Plug-flow upper bound on conversion in a CVD tube

Result

A dilute precursor passes through a reactor in which every precursor molecule has the same first-order loss frequency b. Let t_m be the mean residence time and v the variance of the residence times. The exit conversion X then obeys

X ≤ 1 − exp(−b t_m),

and the right-hand side is the conversion in plug flow with the same b and t_m. For a narrow spread the shortfall below this bound is approximately ½ b² v exp(−b t_m). Step 4 states what "narrow" has to mean.

Premises and conventions

P1. The reactor runs in steady state at uniform temperature and pressure. The precursor, here TEOS (tetraethoxysilane), is so dilute that its reaction changes neither the gas flow nor the transport coefficients.

P2. TEOS is lost by a first-order reaction at the surface. The loss per unit area and time is k_s c_w, where c_w is the concentration at the surface and k_s has the unit of a velocity. Lost TEOS does not return, and there is no gas-phase reaction.

P3. Lateral mixing makes c_w equal to the local mean concentration c of the cross-section. The ratio of reacting surface S to gas volume V is the same in every section.

P4. Molecules cross the inlet and the outlet once each. Without reaction, every molecule that enters leaves eventually.

E(t) is the residence-time distribution: of the molecules injected at time 0 without reaction, the fraction E(t) dt leaves between t and t + dt. Angle brackets denote averages over E:

⟨g⟩ = ∫₀^∞ g(t) E(t) dt,  ⟨1⟩ = 1,  t_m = ⟨t⟩,  v = ⟨(t − t_m)²⟩.

Both t_m and v are taken as finite, with t_m > 0. A distribution concentrated at a single time is allowed. The conversion is defined by molar flows of TEOS:

X = 1 − F_out/F_in.

Step 1. From the surface reaction to a loss frequency

A section with volume dV has reacting surface (S/V) dV by P3. It loses k_s c (S/V) dV molecules per unit time by P2. Division by the c dV molecules it contains gives the loss frequency per molecule,

b = k_s S/V.  (1)

It is the same in every section and does not depend on how long a molecule has been in the reactor.

Step 2. From the loss frequency to the conversion

Inject a pulse at time 0. Without reaction its concentration n obeys

∂n/∂t = T n,

where T is the linear, time-independent operator for flow and diffusion. With reaction the concentration c obeys

∂c/∂t = T c − b c.

Try c = exp(−bt) n. Then

∂c/∂t = −b exp(−bt) n + exp(−bt) T n = −b c + T c,

because exp(−bt) does not depend on position and passes through T. The initial pulse is the same, since exp(0) = 1. The boundary conditions after the pulse are linear and homogeneous, so they survive multiplication by exp(−bt). Thus c = exp(−bt) n is the solution with reaction.

The outflow is linear in the concentration and carries the same factor. Of the injected molecules, the fraction E(t) exp(−bt) dt leaves unreacted between t and t + dt. A steady feed is a succession of equal pulses, and summing over their ages gives

1 − X = F_out/F_in = ⟨exp(−bt)⟩.  (2)

The details of axial mixing enter (2) through E alone.

Step 3. The upper bound

Define h(y) = exp(−y) − 1 + y. Its derivative, 1 − exp(−y), is negative for y < 0 and positive for y > 0. The minimum is therefore h(0) = 0, and

exp(−y) ≥ 1 − y for every real y,  (3)

with equality at y = 0 and nowhere else.

Set y = b(t − t_m) and average (3) over E:

⟨exp(−b(t − t_m))⟩ ≥ 1 − b(⟨t⟩ − t_m) = 1.

Multiplication by the positive number exp(−b t_m) gives ⟨exp(−bt)⟩ ≥ exp(−b t_m). With (2) this is

X ≤ X_pf = 1 − exp(−b t_m).  (4)

This is Jensen's inequality for the convex function exp(−bt), proved here from its tangent at t_m.

For b > 0, equality requires the average of the non-negative function h to vanish. Then E is concentrated where h = 0, which is t = t_m. Plug flow attains the bound, and every distribution with v > 0 stays below it.

Step 4. The size of the deficit

Let Δ = X_pf − X. From (2) and (4), and because the average of y = b(t − t_m) is zero,

Δ = exp(−b t_m) ⟨h(y)⟩.  (5)

To extract the variance, write h(y) = y² φ(y) with

φ(y) = ∫₀¹ (1 − s) exp(−sy) ds.  (6)

Integration by parts confirms this for y ≠ 0:

φ(y) = 1/y − (1/y) ∫₀¹ exp(−sy) ds = 1/y − (1 − exp(−y))/y² = h(y)/y².

At y = 0, (6) gives φ(0) = ½.

A bound from mean and variance. The integrand in (6) does not increase with y, so neither does φ. Residence times are non-negative, hence y ≥ −b t_m and φ(y) ≤ φ(−b t_m). Inserting this in (5) gives

Δ ≤ exp(−b t_m) b² v φ(−b t_m).

Now φ(−b t_m) = [exp(b t_m) − 1 − b t_m]/(b t_m)², so

0 ≤ Δ ≤ (v/t_m²) [1 − (1 + b t_m) exp(−b t_m)].  (7)

This holds for any spread with finite variance.

The narrow-spread estimate. Replacing φ(y) by φ(0) = ½ in (5) gives

Δ ≈ ½ b² v exp(−b t_m).  (8)

To bound the error, suppose that M₃ = ⟨|t − t_m|³⟩ is finite. For 0 ≤ s ≤ 1 the mean value theorem gives

|exp(−sy) − 1| ≤ s|y| exp(b t_m),

since sy ≥ −b t_m. With ∫₀¹ (1 − s)s ds = 1/6 it follows that |φ(y) − ½| ≤ |y| exp(b t_m)/6. Multiplying by y², averaging and using (5) gives

|Δ − ½ b² v exp(−b t_m)| ≤ b³ M₃/6.  (9)

Dividing (9) by the estimate shows that the relative error is at most b M₃ exp(b t_m)/(3v). At fixed b and t_m, (8) becomes the leading term when M₃/v → 0. This is the meaning of "narrow".

A small variance by itself is not sufficient. Let a fraction q of the molecules stay for t_m + (1 − q)τ and the rest for t_m − qτ. The mean is t_m and v = q(1 − q)τ², which tends to zero with q at fixed τ. By (5), the ratio of Δ to the estimate (8) tends to 2φ(bτ). For bτ = 1 this limit is 2/e = 0.736, not 1. A rare but long delay has a small variance while M₃/v tends to τ.

Step 5. Why the loss frequency must be common

Consider two separate plug-flow tubes that each receive half the feed. The first has residence time t_m/2 and no reaction. The second has residence time 3t_m/2 and loss frequency 2b. The mean residence time is t_m and the mean loss frequency is b. The unreacted fraction is

½ [1 + exp(−3b t_m)].

For b t_m = 1/10 this is 0.8704, below exp(−1/10) = 0.9048. The conversion exceeds the value in (4), because the longer stay coincides with the faster loss.

The argument of Step 3 still works with the accumulated loss H, which is the loss frequency integrated along a molecule's path. Setting y = H − ⟨H⟩ in (3) gives X ≤ 1 − exp(−⟨H⟩). With a common b, H = bt and (4) returns.

Step 6. A tube with axial dispersion

Now specify the transport. Gas moves at uniform velocity u through a tube of length L, with axial dispersion coefficient D. The steady balance for 0 < z < L is

D c″ − u c′ − b c = 0.

No dispersion acts in the feed line or beyond the outlet. Flux continuity at the inlet and the closed outlet condition read

u c_in = u c(0) − D c′(0),  c′(L) = 0.

Introduce x = z/L, f = c/c_in, Pe = uL/D and K = bL/u. From here on, primes on f and on functions of x mean d/dx:

f″/Pe − f′ = K f,  f(0) − f′(0)/Pe = 1,  f′(1) = 0.  (10)

Mean and variance. By (2), the exit value is

f(1) = ⟨exp(−bt)⟩ = 1 − b⟨t⟩ + ½ b²⟨t²⟩ − …

Its expansion in K therefore yields the moments. Insert f = 1 − K g₁ + K² g₂ − … into (10). The first order gives

g₁′ − g₁″/Pe = 1,  g₁(0) − g₁′(0)/Pe = 0,  g₁′(1) = 0.

Integrating the equation from 0 to 1 and using both boundary conditions gives g₁(1) = 1. Hence t_m = L/u and K = b t_m.

The derivative that satisfies the equation and the outlet condition is g₁′ = 1 − exp(−Pe(1 − x)). Integrating back from g₁(1) = 1 gives

g₁ = x + [1 − exp(−Pe(1 − x))]/Pe.

The second order is g₂′ − g₂″/Pe = g₁ with the same homogeneous boundary conditions. Integration from 0 to 1 gives

g₂(1) = ∫₀¹ g₁ dx = ½ + 1/Pe − [1 − exp(−Pe)]/Pe².

Since g₂(1) = ½⟨t²⟩/t_m² = ½(1 + v/t_m²),

v/t_m² = 2/Pe − 2[1 − exp(−Pe)]/Pe².  (11)

Exit concentration. Trying f = exp(λx) in (10) gives λ² − Pe λ − Pe K = 0, with roots

λ± = Pe(1 ± α)/2,  α = √(1 + 4(K/Pe)).

The outlet condition is met by

f = C [(1 + α) exp(λ₊ + λ₋x) − (1 − α) exp(λ₋ + λ₊x)],

because λ₋(1 + α) = λ₊(1 − α). The inlet condition fixes C:

(C/2) [(1 + α)² exp(λ₊) − (1 − α)² exp(λ₋)] = 1.

At the exit, f(1) = 2αC exp(λ₊ + λ₋) = 2αC exp(Pe). Inserting C and dividing numerator and denominator by exp(λ₊) gives

1 − X = 4α exp(−Pe(α − 1)/2) / [(1 + α)² − (1 − α)² exp(−α Pe)].  (12)

Weak dispersion. For Pe → ∞ at fixed K, α = 1 + 2(K/Pe) − 2(K/Pe)² + O(Pe⁻³). The exponent in the numerator of (12) becomes −K + K²/Pe + O(Pe⁻²). The remaining factor differs from 1 by O(Pe⁻²), because 4α/(1 + α)² = 1 − [(α − 1)/(α + 1)]². Therefore

Δ = (K²/Pe) exp(−K) + O(Pe⁻²).  (13)

Estimate (8) gives the same leading term, since (11) tends to 2/Pe. The general estimate and the solution of the tube equation agree, including the factor ½.

Numerical illustration: dilute TEOS in a low-pressure tube

The model is an empty cylindrical tube with a reacting inner wall. TEOS is diluted in nitrogen. The conditions are:

Temperature: 1000 K
Pressure: 50 Pa
Total molar flow: 10⁻⁴ mol/s
Tube radius r: 5 cm
Tube length L: 1 m

Two parameters are assumed: k_s = 5 cm/s and D = 0.1 m²/s. The results below are therefore those of the model.

1. Velocity and mean residence time. For an ideal gas with total molar flow ṅ and gas constant R, u = ṅRT/(pπr²), where T is now the temperature and p the pressure. This gives u = 2.12 m/s and t_m = L/u = 0.472 s.

2. Loss frequency. The wall area is 2πrL and the volume is πr²L, so S/V = 2/r. Equation (1) gives b = 2k_s/r = 2 s⁻¹ and b t_m = 0.945.

3. Upper bound. Equation (4) gives X_pf = 0.6112. No residence-time distribution with this b and t_m converts a larger fraction of the TEOS.

4. Spread. The Péclet number is Pe = uL/D = 21.2. Equation (11) gives v/t_m² = 0.0900, so the standard deviation of the residence time is 0.142 s.

5. Deficit. The three levels of description give:

Estimate (8): Δ ≈ 0.0156
Tube solution (12): Δ = 0.0147
Upper limit (7): Δ ≤ 0.0219

The tube solution gives X = 0.5965. The estimate lies above the deficit of the tube solution by 6.3 % of the latter.

The deficit Δ is plotted against k_s at all three levels of description, with t_m = 0.472 s, r = 5 cm and D = 0.1 m²/s held fixed. The estimate follows the tube solution through a maximum and the decline beyond it, whereas the upper limit keeps rising with k_s.

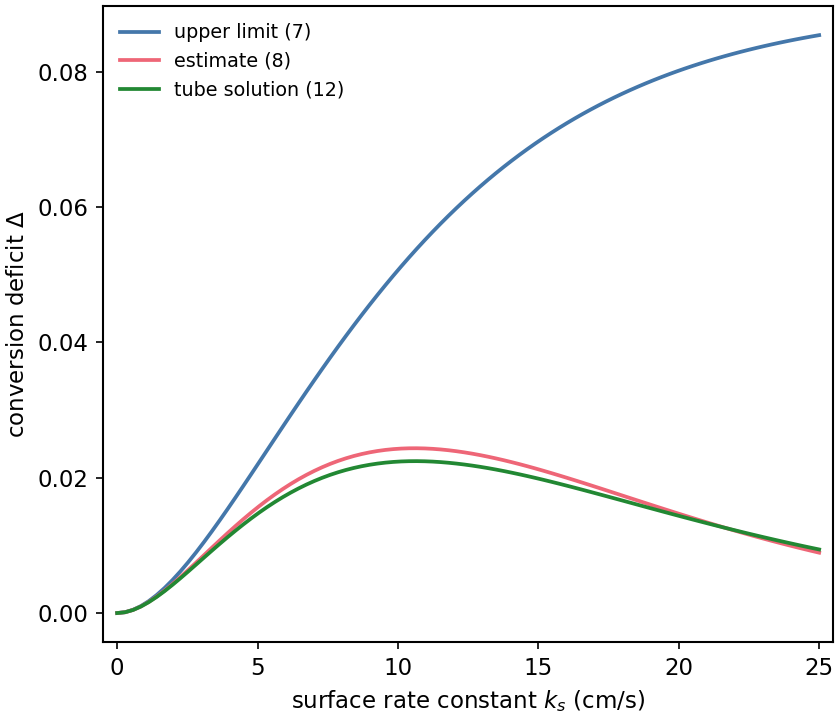

6. Consequence for extracting k_s. Solving (4) for b gives b ≥ −ln(1 − X)/t_m. Reading the model's exit conversion as plug flow therefore returns a lower bound on k_s:

k_s ≥ −(r/2) ln(1 − X)/t_m = 4.80 cm/s.

The value put into the model was 5 cm/s. The difference comes from axial dispersion, since the surface reaction is the same in both descriptions.